Dear colleague,

The conductance of your kink junction follows from the problem of one impurity in a Luttinger liquid. I derive below the Kane–Fisher flows for a weak barrier and for a weak link, the duality between them and, for weak interaction, the crossover at any barrier strength. I then put numbers to a model of the kink.

1. Premises and conventions

I set ħ = kB = 1 until the last section, so that e²/h = e²/(2π), with e > 0. T is the temperature, s real time and τ imaginary time. The wire is infinite and gapless, with one static scatterer at x = 0. Below an energy cutoff D its dispersion is linear, and T and the bias energy eU are small compared with D. The voltage U drops at the scatterer, with the sign such that an electron gains eU on crossing from left to right. The current I is e times the particle flow in that direction, and G is I/U for U → 0.

I begin with spinless electrons. The bosonisation identity writes the right (+) and left (−) movers in terms of two fields φ and θ:

ψ± ∝ exp[±i(kF x − φ) + iθ],  [φ(x), ∂yθ(y)] = iπδ(x − y).

Their densities are n± = −(∂xφ ∓ ∂xθ)/(2π). The total density is −∂xφ/π, so by continuity the particle current is ∂sφ/π. The clean wire has the Hamiltonian

H = (v/2π) ∫dx [K(∂xθ)² + (∂xφ)²/K],  (1)

with velocity v and Luttinger parameter K. Free electrons have K = 1 and v = vF. Since ∂xθ/π is the momentum conjugate to φ, the Gaussian integral over either field leaves an action for the other:

S[φ] = (1/(2πK)) ∫dx dτ [(∂τφ)²/v + v(∂xφ)²],
S[θ] = (K/2π) ∫dx dτ [(∂τθ)²/v + v(∂xθ)²].  (2)

2. A weak barrier

A potential at x = 0 couples to the smooth density and to ψ₊†ψ₋ plus its conjugate. The first coupling is linear in ∂xφ and is removed by a step-like shift of φ. The second is the backscattering. With φ₀ = φ(0), and a constant phase absorbed in φ, it reads

H′ = VD cos 2φ₀,  (3)

which defines the dimensionless amplitude V.

The field away from the origin enters quadratically and can be integrated out. By (2) its propagator at wave number q and frequency ω is πKv/(ω² + v²q²). At the origin this gives

⟨|φ₀(ω)|²⟩ = ∫(dq/2π) πKv/(ω² + v²q²) = πK/(2|ω|).  (4)

The Gaussian action with this propagator, together with (3), is

S = (1/(πK)) ∫(dω/2π) |ω| |φ₀(ω)|² + VD ∫dτ cos 2φ₀.  (5)

Now lower the cutoff from D to D exp(−dl). The removed frequencies, of both signs, form a fast part of φ₀ whose variance is

2 ∫(dω/2π) πK/(2ω) = (K/2) dl,

the integral running over the removed shell. To first order in V the cosine is replaced by its average over this fast part. For a Gaussian variable χ of zero mean, ⟨exp(2iχ)⟩ = exp(−2⟨χ²⟩), so the cosine is multiplied by exp(−K dl). We say that it has the scaling dimension K. Expressing its coefficient in units of the new cutoff supplies a further factor exp(dl). Hence

dV/dl = (1 − K)V,  (6)

where l is the logarithm of the initial cutoff over the running one. A weak barrier grows at low energy for K < 1 and fades for K > 1.

3. A weak link

Start instead from two disconnected half-wires. No current passes through either end, so φ is pinned there. Equation (1) gives ∂sφ = vK ∂xθ, and therefore ∂xθ = 0 at the ends. The modes of θ on a half-line are then √(2/π) cos qx with q > 0, and by (2) its propagator at an end is

(2/π) ∫₀^∞ dq πv/[K(ω² + v²q²)] = π/(K|ω|).

With φ pinned, the electron operator at an end is proportional to exp(iθ). Hopping across the link thus contains the difference of the two end values, which I write as 2ϑ = θ(0⁺) − θ(0⁻). The hopping term is tD cos 2ϑ, which defines the dimensionless amplitude t.

The two halves are independent, so their variances add, and the propagator of ϑ is a quarter of their sum, (π/2)/(K|ω|). The action is

S = (K/π) ∫(dω/2π) |ω| |ϑ(ω)|² + tD ∫dτ cos 2ϑ.  (7)

This is (5) with φ₀ → ϑ, V → t and K → 1/K. The steps that led to (6) now give the dimension 1/K and, to first order in t,

dt/dl = (1 − 1/K)t.  (8)

For K < 1 the flow near both limits is directed towards the cut wire, and for K > 1 towards the clean wire. At K = 1 neither amplitude flows at this order.

4. The duality

The likeness of (5) and (7) arises because (7) describes the strong-barrier limit of (5). For large V the field φ₀ rests in the minima of cos 2φ₀, which lie π apart, and passes between them in short steps. Each step carries one electron across the barrier. Take the steps to be dilute, of duration about 1/D, at times τᵢ and with signs σᵢ = ±1 that sum to zero. Then ∂τφ₀ = π Σ σᵢ δ(τ − τᵢ), so that

|φ₀(ω)|² = π²|Q(ω)|²/ω²,  Q(ω) = Σ σᵢ exp(iωτᵢ).

Insert this in the first term of (5), with a smooth cutoff to represent the duration of a step:

S(steps) = (1/K) ∫₀^∞ (dω/ω) |Q(ω)|² exp(−ω/D).  (9)

Next expand the partition function of (7) in powers of t. Each term contains the Gaussian average of exp[2i Σ σᵢ ϑ(τᵢ)], which is

exp[−2 ∫(dω/2π) |Q(ω)|² (π/2)/(K|ω|)] = exp[−S(steps)],

with the same cutoff. The two series agree term by term if tD/2 is identified with the weight per unit time of one step. A strong barrier in a liquid with parameter K is therefore described by the action of a weak barrier in a liquid with parameter 1/K.

For a pair of opposite steps a time τ apart, |Q|² = 2(1 − cos ωτ), and (9) equals (1/K) ln(1 + D²τ²). At long times the weight of the pair is (Dτ)^(−2/K), the decay that belongs to the dimension 1/K.

5. From the flow to the conductance

Both perturbations have the form (gD/2)(O + O†). For the barrier g = V and O = exp(2iφ₀), with dimension Δ = K. For the link g = t and O = exp(2iϑ), with Δ = 1/K. One calculation serves both.

At temperature T the frequencies in (4) are ω = 2πmT, with m an integer. I use the cutoff factor exp(−|ω|/D); a different shape changes g by a constant factor. Then

⟨[φ₀(τ) − φ₀(0)]²⟩ = K Σ (1/m)(1 − cos 2πmTτ) exp(−2πmT/D),

summed over m ≥ 1. When τ and 1/T − τ are large compared with 1/D, the logarithmic series sums to K ln[D sin(πTτ)/(πT)]. The Gaussian average gives, in either problem,

⟨O(τ)O†(0)⟩ = [πT/(D sin πTτ)]^(2Δ).  (10)

Let one scattering event release the energy E. By the golden rule its rate is (gD/2)² times the Fourier transform of (10), continued to real time, at frequency E. Shift the time contour to τ = β/2 + is, where β = 1/T. The sine becomes cosh πTs, and the shift produces the factor exp(βE/2). What remains is Euler's beta integral over the whole real line,

∫du exp(2iyu)/(cosh u)^(2Δ) = 2^(2Δ−1) |Γ(Δ + iy)|²/Γ(2Δ),

with u = πTs and y = E/(2πT). Subtracting the reverse process, for which E → −E, leaves the net rate

J = (g²D/2) (2πT/D)^(2Δ−1) sinh(βE/2) |Γ(Δ + iy)|²/Γ(2Δ).  (11)

For E ≪ T this becomes J = (E/2π) f(g, Δ), where

f(g, Δ) = π²g² [Γ(Δ)²/Γ(2Δ)] (2πT/D)^(2Δ−2).  (12)

Thus f is proportional to the square of the running amplitude g exp[(1 − Δ)l] at l = ln(D/T). The results of this section are of second order in that amplitude and require it to be small.

For the link, each event transfers the charge e and releases E = eU. Then I = eJ, and

G(link) = (e²/h) f(t, 1/K) ∝ T^(2/K−2).  (13)

For the barrier we first need the current of the clean wire. The |ω| term of (5) is the Caldeira–Leggett form of Ohmic friction, with coefficient 2/(πK). Since φ₀/π counts the electrons that have passed, the bias adds −eUφ₀/π to the energy. The averaged equation of motion is

(2/(πK)) dφ₀/ds = eU/π + F,

where F is the mean force exerted by the barrier. For F = 0 the current (e/π) dφ₀/ds equals Ke²U/h, and the phase 2φ₀ advances at the rate KeU. The energy to be used in (11) is therefore E = KeU.

The scattering dissipates the power EJ. This equals the work done against F per unit time, −F dφ₀/ds = −FE/2, so J = −F/2. The equation of motion now gives I = Ke²U/h − KeJ, and

G(barrier) = (e²/h)[K − K² f(V, K)],  δG ∝ −T^(2(K−1)).  (14)

You can read the duality directly from (13) and (14). Let Ĝ be the conductance divided by that of the corresponding clean wire. A barrier at parameter K has Ĝ = 1 − K f(V, K). A link with t = V at parameter 1/K has Ĝ = K f(V, K). To this order,

Ĝ(barrier, K) + Ĝ(link, 1/K) = 1.  (15)

6. Spin and valleys

Take N = 2 channels for spin, or N = 4 for spin and two valleys. I assume that the Hamiltonian separates into N gapless modes of the form (1), with parameters Kⱼ, and that each channel field is a sum of the mode fields with coefficients ±1/√N.

The modes are independent, and their velocities drop out of the local propagators, as in (4). Each mode therefore contributes 1/N of its own variance to the field of a channel. The dimensions for scattering one electron are

Δ(barrier) = (1/N) Σ Kⱼ,  Δ(link) = (1/N) Σ 1/Kⱼ.  (16)

The Klein factors, which make different channels anticommute, cancel in the product OO†. At second order the channels thus add their rates (11). For spin alone, with charge and spin parameters Kρ and Kσ, the power 2Δ − 2 gives

δG(barrier) ∝ −T^(Kρ + Kσ − 2),  G(link) ∝ T^(1/Kρ + 1/Kσ − 2).  (17)

7. Any barrier, weak interaction

To connect the two limits, return to spinless electrons and expand in the interaction instead of the barrier. Let the even pair potential w(x) have range d and Fourier transform W(q), and set D = vF/d. The barrier has transmission amplitude A and reflection amplitudes r from the left and r′ from the right, taken as constant within D of the Fermi level. Write 𝒯 = |A|² and ℛ = |r|² = |r′|² = 1 − 𝒯.

On the left of the barrier the scattering states are exp(ikx) + r exp(−ikx) and A exp(−ikx). Fill both up to kF with the measure dk/2π. The density matrix n(x, x′) then has a translation-invariant part, which reflects nothing, and the part

∫(dk/2π) r exp(−2ikX) + c.c.,  X = (x + x′)/2.

The upper limit k = kF supplies the Friedel oscillation at large negative X:

δn(X) = −ir exp(−2ikF X)/(4π|X|) + c.c.  (18)

An electron feels it through the Hartree–Fock potential

δ(x − x′) ∫dz w(x − z) δn(z) − w(x − x′) δn(X).

Take the matrix element M of this potential from the incoming wave exp(ikF x′) to the reflected wave exp(−ikF x), for |X| ≫ d. In the Hartree term w is folded with an oscillation of wave number 2kF and gives W(2kF). In the exchange term everything except w depends on X alone, so the integral over x − x′ gives W(0). Hence

M = [W(2kF) − W(0)] ∫dX exp(2ikF X) δn(X).

The conjugate term of (18) oscillates and averages out. The first term gives −ir dl/(4π) for a shell of logarithmic width dl = d ln|X|. By the Born formula that shell is a weak mirror with reflection amplitude

μ = −iM/vF = α r dl/2,  α = [W(0) − W(2kF)]/(2πvF).  (19)

By unitarity it reflects a wave arriving from the barrier side with amplitude −μ*. The matching shell on the right has μ′ = α r′ dl/2.

At first order a transmitted wave can make one extra round trip between the barrier and either mirror. Therefore

A → A(1 − μ*r − μ′*r′) = A(1 − αℛ dl).

The barrier and the shells already included act as the barrier for the next shell, because their combined reflection amplitude sets the Friedel oscillation outside them. Repeating the step sums the powers of αl and drops terms with additional factors of α, for which I take |α| ≪ 1. Since 𝒯 = |A|²,

d𝒯/dl = −2α𝒯(1 − 𝒯).  (20)

For an electron at an energy E > 0 from the Fermi level, the integrand of M acquires the phase exp(2iEX/vF). Shells beyond |X| ≈ vF/E then cancel, and the flow that began at |X| ≈ d stops at l = ln(D/E). Equation (20) is equivalent to d ln(𝒯/ℛ)/dl = −2α. With bare values 𝒯₀ and ℛ₀ it integrates to

𝒯(E) = 𝒯₀(E/D)^(2α)/[ℛ₀ + 𝒯₀(E/D)^(2α)].  (21)

For α > 0 and ℛ₀ > 0, the transmission falls to zero as E → 0.

To compare with (13) and (14) we need K. The direct and exchange interactions between opposite movers add to the energy density

[W(0) − W(2kF)] n₊n₋ = (αvF/2π)[(∂xφ)² − (∂xθ)²].

Comparison with (1) gives v/K = vF(1 + α) and vK = vF(1 − α). Terms in n₊² + n₋² shift these two coefficients equally and leave K unchanged at first order, so K = 1 − α to that order.

For ℛ ≪ 1, (21) gives ℛ ∝ E^(−2α), and 2(K − 1) = −2α. For 𝒯 ≪ 1 it gives 𝒯 ∝ E^(2α), and 2(1/K − 1) = 2α. Both powers agree with section 5. Moreover, (20) is unchanged under 𝒯 ↔ ℛ together with α → −α, which is the duality K → 1/K at first order.

8. Numbers for the kink

I now restore ħ and kB. I model the metallic nanotube as four channels with a common vF and the kink as a weak link with the same t in each channel. The interaction couples to the total density n through the energy per length W(0)n²/2, and I set its large-momentum parts to zero. For a tube of radius a inside a coaxial gate of radius Rg, filled with a dielectric of relative permittivity ε, the capacitance per length gives

W(0) = e² ln(Rg/a)/(2πε₀ε),  α = W(0)/(2πħvF).

This holds for wavelengths long compared with Rg, so I take D = ħvF/Rg.

The total density is n = −2∂xφc/π, where φc is the charge mode, the sum of the four channel fields divided by 2. For this mode (1) has vK = vF and v/K = vF + 4W(0)/(πħ), while the three neutral modes keep Kⱼ = 1. Thus

K = 1/√(1 + 8α),  v = vF/K.  (22)

By (16) the link has Δ = (1/K + 3)/4, and

G = 4(e²/h) f(t, Δ) ∝ T^b,  b = 2Δ − 2 = (1/K − 1)/2.  (23)

The assumed parameters of the model are vF = 8 × 10⁵ m/s, a = 0.7 nm, Rg = 10 nm and ε = 4, together with a conductance of 0.05 e²/h at 40 K. All the following results belong to this model.

We obtain W(0) = 1.91 eV nm, α = 0.579, K = 0.421 and D = 52.7 meV. The link has Δ = 1.34, and the exponent is b = 0.686. Equations (22) and (23) imply b(b + 1) = 2α, so the first-order exponent of (21), here 2α = 1.16, exceeds b by the factor 1 + b. I therefore use (23), which requires a small t but no expansion in α.

The assumed conductance is a transmission of 0.0125 per channel and fixes t = 0.0669 through (12). On cooling, (23) gives

G = 0.0255 e²/h at 15 K,
G = 0.0103 e²/h at 4 K.

From 40 K to 4 K the conductance falls by a factor of 4.86. To meet the premise of an infinite wire at the lowest temperature, each arm has to be long compared with the thermal length of the charge mode, ħv/(kB T) = 3.62 µm.

At 4 K and a bias of 5 mV, the full rate (11), summed over the four channels, gives I = 4.56 nA, against 1.99 nA from the linear conductance. The bias energy and all the thermal energies used here are below a tenth of D, and the transmission per channel stays at or below its value at 40 K.

For eU ≫ kB T, Stirling's formula gives |Γ(Δ + iy)|² → 2πy^(2Δ−1) exp(−πy). The exponential cancels the growth of the hyperbolic sine in (11), the temperature drops out, and I ∝ U^(b+1). In this model your plot of ln G against ln T and your plot of ln(I/U) against ln U at large bias thus have the same slope, b = 0.686, from which you recover K = 1/(1 + 2b) = 0.421.

The plot compares I/U from the full rate (11), summed over the four channels at four temperatures, with its large-bias limit ∝ U^b, for fixed t = 0.0669, K = 0.421 and D = 52.7 meV. Each curve starts on the plateau of its linear conductance, 0.05 e²/h at 40 K and 0.0103 e²/h at 4 K, and bends towards the common power law near eU = 2πkB T, which is U = 2.17 mV at 4 K. By 5 mV the two coldest curves have nearly merged with that line, while the one at 40 K has hardly left its plateau.

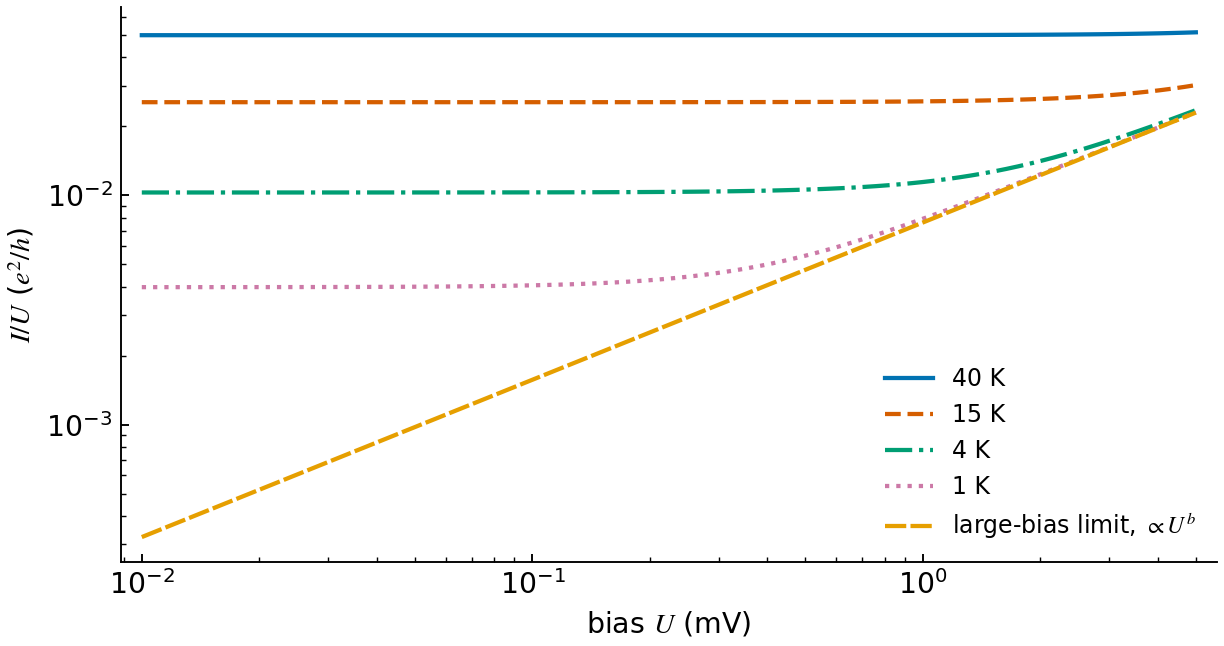

With best regards